A flickering vacancy under a voltage ramp

An oxygen vacancy hops from site 1 to site 2 at rate k₁₂ and back at rate k₂₁. It leaves the pair for good at rate e₁ from site 1 and e₂ from site 2. Hops are instantaneous and memoryless. Kinetic Monte Carlo can replace the many hops by one escape event, whose mean time from site 1 is

τ₁ = (k₁₂ + k₂₁ + e₂)/D,  D = e₁e₂ + e₁k₂₁ + e₂k₁₂.  (1)

This assumes that the rates are constant in time. We locate that assumption and then drop it. Answer each question before reading on.

Where the assumption enters

Let uᵢ(t) be the mean time still to be spent in the pair by a vacancy on site i at time t. In a short interval dt, a vacancy on site 1 hops, exits or stays, so to first order in dt

u₁(t) = dt + k₁₂ dt u₂(t + dt) + [1 − (k₁₂ + e₁)dt] u₁(t + dt).

Expanding, and treating site 2 likewise,

(k₁₂ + e₁)u₁ − k₁₂u₂ = 1 + du₁/dt,
−k₂₁u₁ + (k₂₁ + e₂)u₂ = 1 + du₂/dt.  (2)

Predict: which terms vanish when the rates are constant?

The derivatives do, because the future then looks the same from every starting time. The remaining linear system has determinant D. Its solution is (1), together with τ₂ = (k₁₂ + k₂₁ + e₁)/D.

Dropping the assumption

Place the pair in an oxide of thickness L, with site 1 nearer a Ti exchange layer. Exit 1 leads toward the Ti and exit 2 deeper into the oxide. Each hop has length a along the film normal, with its saddle point midway. Each zero-field rate is ν exp(−E/(k_B T)), with attempt frequency ν, barrier E and fixed temperature T.

A voltage V = rt on the Ti creates a uniform field V/L. It pushes the vacancy, of positive charge zq with q the elementary charge, away from the Ti, and shifts each barrier by zqaV/(2L). Thus k₁₂ and e₂ grow as exp(γt), while k₂₁ and e₁ fall as exp(−γt), where

γ = zqar/(2Lk_B T).

Write uᵢ = τᵢ + δᵢ + …, where τᵢ uses the instantaneous rates and δᵢ is first order in γ.

Predict: what equations does δᵢ obey?

Each time derivative brings a factor γ, so dδᵢ/dt is second order. The δᵢ therefore obey (2) with dτ₁/dt and dτ₂/dt as the right-hand sides. Solving,

δ₁ = [(k₂₁ + e₂) dτ₁/dt + k₁₂ dτ₂/dt]/D.  (3)

The product e₁e₂ is constant, so dD/dt = 2γB with B = e₂k₁₂ − e₁k₂₁. The quotient rule gives

dτ₁/dt = γ(k₁₂ − k₂₁ + e₂ − 2Bτ₁)/D,
dτ₂/dt = γ(k₁₂ − k₂₁ − e₁ − 2Bτ₂)/D.  (4)

Equations (3) and (4), evaluated at t = 0, give the first correction for a vacancy that starts on site 1 as the ramp begins.

What sets its size

Predict: must γ be small compared with the hop rates or with the escape rate?

Take the fast-flicker limit, in which k₁₂ and k₂₁ far exceed e₁, e₂ and γ. The sites then hold the shares p₁ = k₂₁/(k₁₂ + k₂₁) and p₂ = 1 − p₁, and the pair empties at the rate

Γ = p₁e₁ + p₂e₂ = (e₁k₂₁ + e₂k₁₂)/(k₁₂ + k₂₁).

Both τ₁ and τ₂ tend to 1/Γ, so (3) becomes δ₁/τ₁ = d(1/Γ)/dt. With the exit fractions fᵢ = pᵢeᵢ/Γ, differentiation gives

δ₁/τ₁ = −gγ/Γ,  g = 2(f₂ − f₁) + p₁ − p₂.  (5)

The comparison is with the escape rate: the rates drift throughout the whole stay. Since |p₁ − p₂| < 1, the ramp shortens the stay when f₂ is near 1 and lengthens it when f₁ is near 1.

Numbers beside the Ti layer

Take a model with the assumed parameters ν = 10¹³ s⁻¹, z = 2, a = 0.25 nm and L = 5 nm. The assumed barriers are 0.35 eV for k₁₂, 0.30 eV for k₂₁, 0.75 eV for e₁ and 0.60 eV for e₂. The results below belong to this model. At 300 K and zero field,

k₁₂ = 1.32 × 10⁷ s⁻¹, k₂₁ = 9.12 × 10⁷ s⁻¹,
e₁ = 2.52 s⁻¹, e₂ = 833 s⁻¹.

Hence τ₁ = 9.31 ms, f₂ = 0.980 and g = 2.67. A ramp of 1 V/s gives γ = 1.93 s⁻¹.

Predict: what are the sign and size of the correction?

Although γ/k₁₂ is just 1.5 × 10⁻⁷, equations (3) and (4) give δ₁ = −0.447 ms, a relative change of −4.80%.

To check the truncation, keep the fast-flicker limit but retain all orders in γ. The survival probability is S(t) = exp(−∫₀ᵗ Γ(t′)dt′), and the mean stay is its integral over all t. Numerical integration gives these relative changes from the constant-rate mean:

At 0.1 V/s: first order −0.480%, integrated −0.476%.
At 1 V/s: first order −4.80%, integrated −4.39%.
At 10 V/s: first order −48.0%, integrated −26.9%.

At the fastest ramp, the first-order term overstates the shortening by more than half.

Checking the truncation at every ramp rate from 0.1 to 10 V/s, with the same barriers and T = 300 K, gives the two curves of the relative change in the mean stay plotted here. The first-order result is a straight line, which the integrated result follows at slow ramps before bending toward a smaller shortening. The gap is set by γ/Γ, with Γ taken at zero field, and this ratio grows from 0.018 at 1 V/s to 0.18 at 10 V/s.

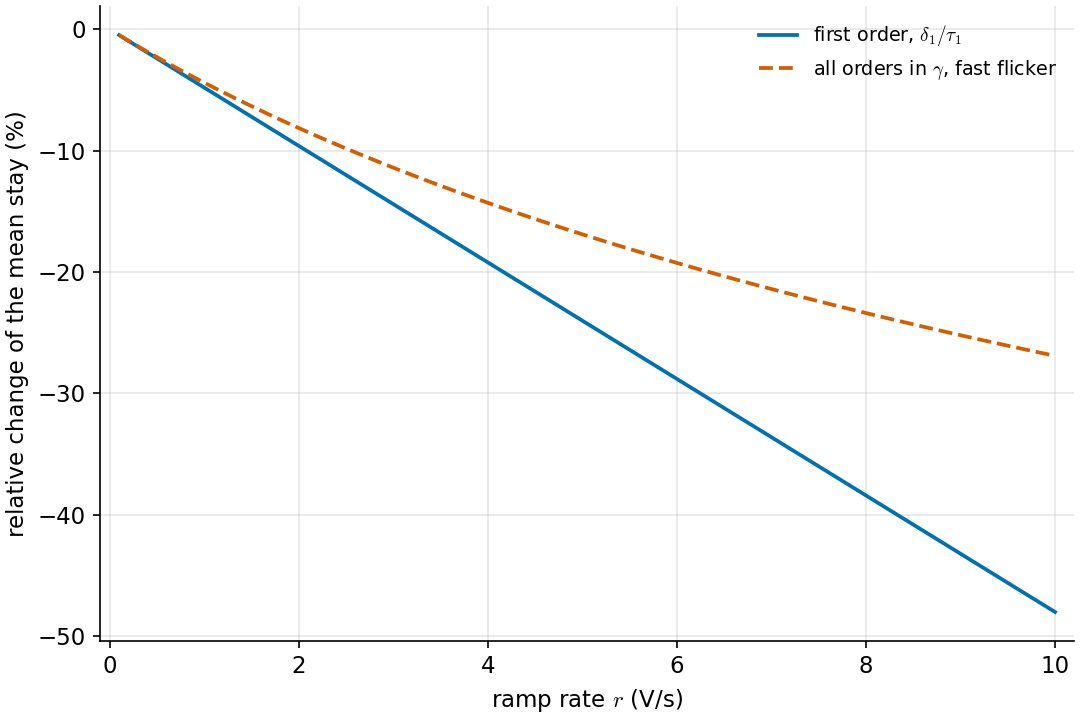

Predict: can one event still replace the flicker there?

Yes, provided the fast-flicker premise holds. Draw ξ uniformly between 0 and 1 and solve ∫₀ᵗ Γ(t′)dt′ = −ln ξ for t. The drawn time exceeds t when ξ < S(t), which has probability S(t), so this single event reproduces the distribution of escape times under the ramp.